Dear colleague,

The first calculation below is wrong, and I mark it as wrong before it starts: it subtracts the pair energies from each trimer and forgets to add the monomer energies back. I shall carry it to its wrong answer for a model water hexamer, show the symptom that gives it away, isolate the faulty line, derive the correct expansion, and give you the size of the error for a prism and a cage truncated at orders n = 2, 3 and 4.

1. Conventions and fragment energies (this part is sound)

Number the monomers from 1 to N. For a subset T with |T| members, let E(T) be the energy of those monomers alone, each frozen in the position and shape it has in the full cluster. The empty set has zero energy, and each subset has one energy, whichever larger fragment it is subtracted from. I write E(i), E(ij), E(ijk) for monomers, pairs and trimers, and σ(T) for the sum of the monomer energies E(i) in T.

Let Qₖ be the sum of E(T) over all subsets of size k, and E[n] the expansion truncated at order n. An asterisk marks a quantity spoiled by the slip. If ε is the energy of an isolated, relaxed monomer, the binding energy is B = E(whole cluster) − Nε, negative for a bound cluster, and its truncated value is B[n] = E[n] − Nε. With C(a,b) the binomial coefficient, one counting rule serves throughout:

a given set of j monomers lies in C(N−j, k−j) subsets of size k,   (1)

because the other k − j members are chosen from the remaining N − j.

For (H₂O)₆ I use a model whose bond patterns and parameters are all assumed, so every energy quoted belongs to the model and is no prediction for water. The prism has nine hydrogen bonds: the triangles 1-2-3 and 4-5-6, joined by 1-4, 2-5 and 3-6. The cage has eight: the ring 1-2-3-4, with monomer 5 bonded to 1 and 3, and monomer 6 bonded to 2 and 4.

Each monomer has the energy ε + d, where d is the cost of deforming it to its shape in the cluster. It carries a dipole pᵢ along a fixed axis, with isolated value μ and polarizability α, so that changing the dipole costs (pᵢ − μ)²/(2α). Each bond contributes −t pᵢpⱼ with one common t > 0, and unbonded pairs have no direct coupling. With yᵢ = pᵢ/μ, K = μ²/(2α) and x = αt, the dipole energy of a fragment is

U = K [ Σᵢ (yᵢ − 1)² − x Σᵢ Σⱼ Aᵢⱼ yᵢ yⱼ ],   (2)

where Aᵢⱼ is 1 for bonded monomers of the fragment and 0 otherwise. No monomer has more than three bonds, so no eigenvalue of A exceeds 3 in magnitude, and U has a single minimum for 0 < x < 1/3. There yᵢ = 1 + x Σⱼ Aᵢⱼ yⱼ. Putting this condition into (2) gives U = −K Σᵢ (yᵢ − 1), and therefore

E(T) = |T|(ε + d) − K g(T),   with g(T) = Σᵢ (yᵢ − 1).   (3)

A lone monomer has g = 0, and g adds over disconnected pieces. Solving the linear equations for the yᵢ gives the connected pieces we need:

single bond: g = 2x/(1 − x)
chain of three: g = (4x + 6x²)/(1 − 2x²)
triangle: g = 6x/(1 − 2x)
chain of four: g = (6x + 4x²)/(1 − x − x²)
star (one monomer bonded to three): g = (6x + 12x²)/(1 − 3x²)
ring of four: g = 8x/(1 − 2x)
triangle with a tail: g = (8x + 10x² − 4x³)/(1 − x − 3x² + x³)
whole prism: g = 18x/(1 − 3x)
whole cage: g = (16x + 12x²)/(1 − 2x − 2x²)

Each hexamer has 15 pairs, 20 trimers and 15 tetramers. In the prism, 9 pairs are bonded; the trimers are 2 triangles, 12 chains and 6 single bonds with a lone monomer; the tetramers are 3 rings, 6 triangles with a tail and 6 chains of four. In the cage, 8 pairs are bonded; the trimers are 14 chains, 4 single bonds with a lone monomer and 2 sets without a bond; the tetramers are 5 rings, 4 chains of four, 4 stars and 2 chains of three with a lone monomer. If Gₖ is the sum of g over the subsets of size k, rule (1) gives

Q₁ = 6(ε + d),   Qₖ = C(5, k−1) Q₁ − K Gₖ.   (4)

I assume K = 100 kJ/mol and x = 0.08, with d = 1.0 kJ/mol in the prism and d = 0.5 kJ/mol in the cage. For a scale of total energies, whose zero is separated electrons and nuclei, I assume ε = −200000 kJ/mol. Applied to the whole hexamers, (3) gives the values that a truncated expansion should approach: B = -183.5 kJ/mol for the prism and B = -161.0 kJ/mol for the cage.

2. The wrong attempt

The one-body increment is the monomer energy, ΔE(i) = E(i). The two-body increment is what a pair has beyond its monomers:

ΔE(ij) = E(ij) − E(i) − E(j).   (5)

The attempt now argues that the three-body increment is what a trimer has beyond its pairs, and writes

ΔE*(ijk) = E(ijk) − E(ij) − E(ik) − E(jk).   (6, WRONG)

It takes the four-body increment to be the tetramer energy less all the increments already assigned inside the tetramer:

ΔE*(ijkl) = E(ijkl) − Σ ΔE*(trimers) − Σ ΔE(pairs) − Σ E(monomers).   (7)

Let Dₘ be the sum of all increments of order m. For N = 6, rule (1) says that a monomer lies in 5 pairs and a pair in 4 trimers. It also says that a trimer lies in 3 tetramers, a pair in 6 and a monomer in 10. Hence

D₁ = Q₁,
D₂ = Q₂ − 5Q₁,
D₃* = Q₃ − 4Q₂,
D₄* = Q₄ − 3D₃* − 6D₂ − 10D₁ = Q₄ − 3Q₃ + 6Q₂ + 20Q₁.

Adding these order by order gives

E[2] = Q₂ − 4Q₁,   (8)
E*[3] = Q₃ − 3Q₂ − 4Q₁,   (9, WRONG)
E*[4] = Q₄ − 2Q₃ + 3Q₂ + 16Q₁.   (10, WRONG)

Equation (8) does not use (6). It gives B[2] = -150.5 kJ/mol for the prism and -136.1 kJ/mol for the cage. At the next two orders the attempt gives, for the prism,

B*[3] = 1.20 × 10⁷ kJ/mol,   B*[4] = −2.40 × 10⁷ kJ/mol   (both WRONG),

and the cage agrees with these to the figures shown. The wrong answer is thus that three-body forces blow both hexamers apart, and that four-body forces then bind them by more than the total energy of their six monomers.

3. The symptom

Switch the interactions off by setting g = 0, which leaves E(T) = σ(T) for every subset. Every increment beyond the first must then vanish, and every truncation must return Q₁. Equation (5) does give zero, but (6) gives

ΔE*(ijk) = σ(ijk) − 2σ(ijk) = −σ(ijk).

The attempt finds a three-body energy among molecules that do not interact. You can see this without altering the model, since monomers 1, 3 and 6 of the cage share no bond, and (6) nevertheless assigns them 6.00 × 10⁵ kJ/mol.

The same test works on the summed formulas. Without interactions, (4) gives Q₂ = 5Q₁ and Q₃ = Q₄ = 10Q₁, so that

E[2] = (5 − 4)Q₁ = Q₁,
E*[3] = (10 − 15 − 4)Q₁ = −9Q₁,
E*[4] = (10 − 20 + 15 + 16)Q₁ = 21Q₁.

Order 2 passes and order 3 fails, which places the fault in the trimer step.

The symptom has a second form, which you can test on any table of fragment energies. Move the zero of energy by a constant c per monomer, so that E(T) becomes E(T) + c|T| and ε becomes ε + c. A binding energy compares the same six monomers on both sides and cannot change. Yet the shift adds 6c to Q₁, 30c to Q₂ and 60c to each of Q₃ and Q₄, so B*[3] changes by −60c and B*[4] by +120c. A result that moves with the zero of energy cannot be a binding energy that you could measure.

4. The faulty line

The fault is in (6). Each pair energy contains two monomer energies, and each monomer of a trimer belongs to two of its three pairs. Subtracting the three pair energies therefore removes each monomer twice, whereas the trimer contains it once. What should be removed is the three monomer energies and the three pair increments:

ΔE(ijk) = E(ijk) − [ΔE(ij) + ΔE(ik) + ΔE(jk)] − [E(i) + E(j) + E(k)].

Inserting (5) turns this into

ΔE(ijk) = E(ijk) − E(ij) − E(ik) − E(jk) + E(i) + E(j) + E(k).   (11)

The last three terms are the ones that were forgotten, and so ΔE*(ijk) = ΔE(ijk) − σ(ijk). Equation (7) has the right form, but it inherits the fault through the four trimer increments fed into it.

Line (6) would be correct for interaction energies, E(T) − σ(T), because their monomer values are zero. The slip consists in applying it to energies that still contain the monomers. Measuring energies from the relaxed monomer does not cure it, since each frozen monomer then keeps its deformation energy d.

For a chain of three in the model, (11) cancels ε + d and leaves

ΔE(ijk) = −K (2x² + 2x³)/[(1 − x)(1 − 2x²)] = −1.52 kJ/mol.

For the same chain in the prism, (6) gives −4.52 kJ/mol even with ε = 0.

5. The mended derivation

The increments are defined by one requirement: for every subset V, the increments of its subsets add up to its energy,

E(V) = Σ_{S ⊆ V} ΔE(S),   (12)

with ΔE = 0 for the empty set. This fixes them uniquely, because (12) gives ΔE(V) in terms of E(V) and the increments of smaller sets. The solution is the Möbius inversion formula for subsets,

ΔE(S) = Σ_{T ⊆ S} (−1)^(|S|−|T|) E(T).   (13)

To prove it, insert (13) into the right side of (12) and collect the coefficient of one energy E(T). The sets S lying between T and V are made by adding j of the q = |V| − |T| remaining monomers to T, which can be done in C(q,j) ways, each with the sign (−1)^j. The coefficient is therefore

Σ_{j=0..q} (−1)^j C(q,j).

By the binomial theorem this is (1 − 1)^q = 0 for q ≥ 1, and for q = 0 it is 1. The term E(V) alone survives, as (12) demands. For two and three monomers, (13) reproduces (5) and (11); the monomers of a trimer lie two steps below it and so enter with a plus sign.

Now sum (13) over all sets S of size m. By rule (1), a subset of size k occurs in C(N−k, m−k) of them, so

Dₘ = Σ_{k=1..m} (−1)^(m−k) C(N−k, m−k) Qₖ.   (14)

The truncated energy is E[n] = D₁ + … + Dₙ. Exchange the sums over m and k, and put j = m − k. The coefficient of Qₖ becomes an alternating binomial sum that stops at j = n − k. For a ≥ 1, Pascal's rule C(a,j) = C(a−1,j) + C(a−1,j−1), with C(a−1,−1) = 0, makes neighbouring terms of such a sum cancel, and leaves

Σ_{j=0..r} (−1)^j C(a,j) = (−1)^r C(a−1, r).   (15)

With a = N − k and r = n − k we obtain the closed form, for 1 ≤ n ≤ N − 1:

E[n] = Σ_{k=1..n} (−1)^(n−k) C(N−k−1, n−k) Qₖ.   (16)

At n = N, equation (12) itself says that E[N] is the energy of the whole cluster. The derivation uses no property of the forces, and holds for any assignment of one energy to each subset. At n = 2 it reads E[2] = Q₂ − (N − 2)Q₁, which is (8) for six monomers. The next two orders for the hexamer are

E[3] = Q₃ − 3Q₂ + 6Q₁,   (17)
E[4] = Q₄ − 2Q₃ + 3Q₂ − 4Q₁.   (18)

Without interactions these give (10 − 15 + 6)Q₁ = Q₁ and (10 − 20 + 15 − 4)Q₁ = Q₁. By the same sums, a shift of c per monomer changes each E[n] by 6c and leaves B[n] unchanged. Both forms of the symptom are gone.

6. The size of the error

The slip can be followed to any order without new counting. Define altered energies by replacing E(T) with E(T) − σ(T) for every trimer, leaving all other subsets as they are. Line (6) is then the correct increment (11) of the altered energies, and (7), with its continuation to larger sets, is the defining relation (12) for them. The attempt is therefore a correct expansion of the wrong data. Each monomer lies in C(N−1,2) trimers, so Q₃ has been lowered by C(N−1,2)Q₁. Multiplying this change by the coefficient of Q₃ in (16) gives, for 3 ≤ n ≤ N − 1,

E*[n] − E[n] = (−1)^n C(N−4, n−3) C(N−1, 2) Q₁.   (19)

For the hexamer the error is zero at n = 2, and it is

−10Q₁ = −60(ε + d) at n = 3,
+20Q₁ = +120(ε + d) at n = 4,

in agreement with (9) minus (17) and (10) minus (18). The change of sign comes from feeding the faulty trimers into (7). If the tetramer increments were taken directly from (13), the error at n = 4 would stay at −10Q₁.

With the recursion of (7) continued to n = 5, (19) gives −10Q₁ again. At n = 6 the error is zero, because the altered data leave the hexamer energy untouched. When the higher increments are built recursively as in (7), checking that all the increments add up to the full hexamer energy therefore cannot detect this slip.

The error of the slip should be set beside the error of truncation itself, B[n] − B. Equations (8), (17) and (18) give the following, in kJ/mol.

Prism, B = -183.47:
n = 2: B[2] = -150.52, truncation error 32.95
n = 3: B[3] = -178.72, truncation error 4.75
n = 4: B[4] = -182.89, truncation error 0.58

Cage, B = -161.02:
n = 2: B[2] = -136.13, truncation error 24.89
n = 3: B[3] = -157.44, truncation error 3.58
n = 4: B[4] = -160.74, truncation error 0.29

The steady approach from above follows from the model. Iterating yᵢ = 1 + x Σⱼ Aᵢⱼ yⱼ writes g as a sum over walks along the bonds, a walk of s ≥ 1 steps counting x^s. Grouping the walks by the set of monomers they visit puts the energy in the form (12), so each increment beyond the first is −K times the sum over the walks that visit that set and no other monomer. No such increment is positive. A walk needs at least n steps to visit n + 1 monomers, so the truncation error at order n starts at the power x^n.

On the scale of total energies, the slip adds 1.20 × 10⁷ kJ/mol at n = 3 and −2.40 × 10⁷ kJ/mol at n = 4 to the prism, and the same to three figures to the cage. If instead you measure energies from the relaxed monomer, so that ε = 0, the errors shrink to −60d and +120d. The wrong binding energies, in kJ/mol, are then these.

Prism, ε = 0 (WRONG values):
n = 3: B*[3] = -238.72, error from the slip -60.0
n = 4: B*[4] = -62.89, error from the slip 120.0

Cage, ε = 0 (WRONG values):
n = 3: B*[3] = -187.44, error from the slip -30.0
n = 4: B*[4] = -100.74, error from the slip 60.0

All four values describe bound clusters, so their sign no longer warns you. Yet in both isomers the faulty series moves farther from B at each step from n = 2 to n = 4. At n = 3 the slip is 13 times the truncation error in magnitude for the prism and 8.4 times for the cage; at n = 4 the factors are 210 and 210.

Finally, take the gap between the isomers, Γ = B(cage) − B(prism), which is positive when the prism lies lower. The full model gives Γ = 22.5 kJ/mol. The correct truncations give 14.4, 21.3 and 22.2 kJ/mol at n = 2, 3 and 4, with the prism lower at each order. In the faulty gap ε cancels, and with δ = d(prism) − d(cage) equation (19) leaves

Γ*[3] = Γ[3] + 60δ,   Γ*[4] = Γ[4] − 120δ.

If the monomers had the same deformation energy in both isomers, δ would vanish and the faulty expansion would return the correct truncated gap, so agreement on a gap does not clear a calculation of this slip. With the assumed δ = 0.5 kJ/mol, the wrong gaps are Γ*[3] = 51.3 kJ/mol and Γ*[4] = -37.8 kJ/mol, whatever the zero of energy. The slip more than doubles the gap at third order, and at fourth order it puts the cage below the prism. Each correct binding energy contains 6d, so Γ[4] = Γ₀ − 6δ, where Γ₀ = 25.2 kJ/mol is the fourth-order gap at δ = 0 for the assumed K and x. Hence Γ*[4] = Γ₀ − 126δ, and the reversal occurs once δ exceeds Γ₀/126 = 0.20 kJ/mol per monomer.

The two faulty gaps start close to the true one at δ = 0, where only the truncation error separates them from it, and then fan out in opposite directions. The figure shows Γ, Γ*[3] and Γ*[4] against δ at fixed K = 100 kJ/mol and x = 0.08. The full model keeps the prism lower over the whole range, while Γ*[3] climbs and Γ*[4] falls through zero at δ = 0.20 kJ/mol, well short of the assumed 0.5 kJ/mol.

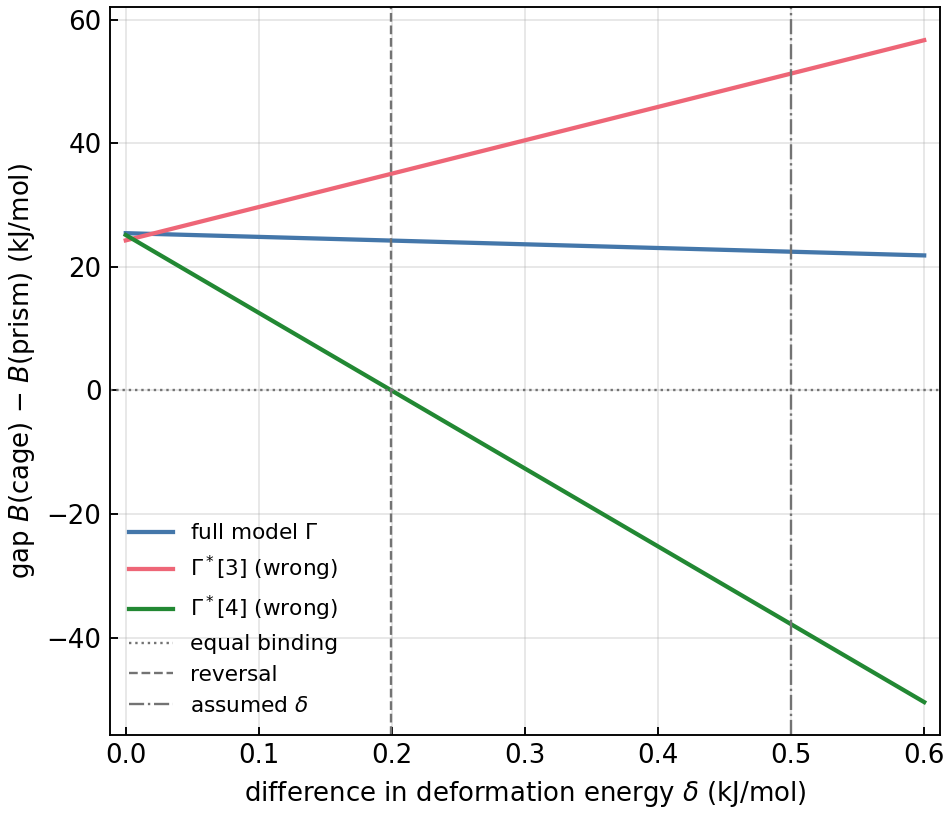

With best regards,
your colleague in theory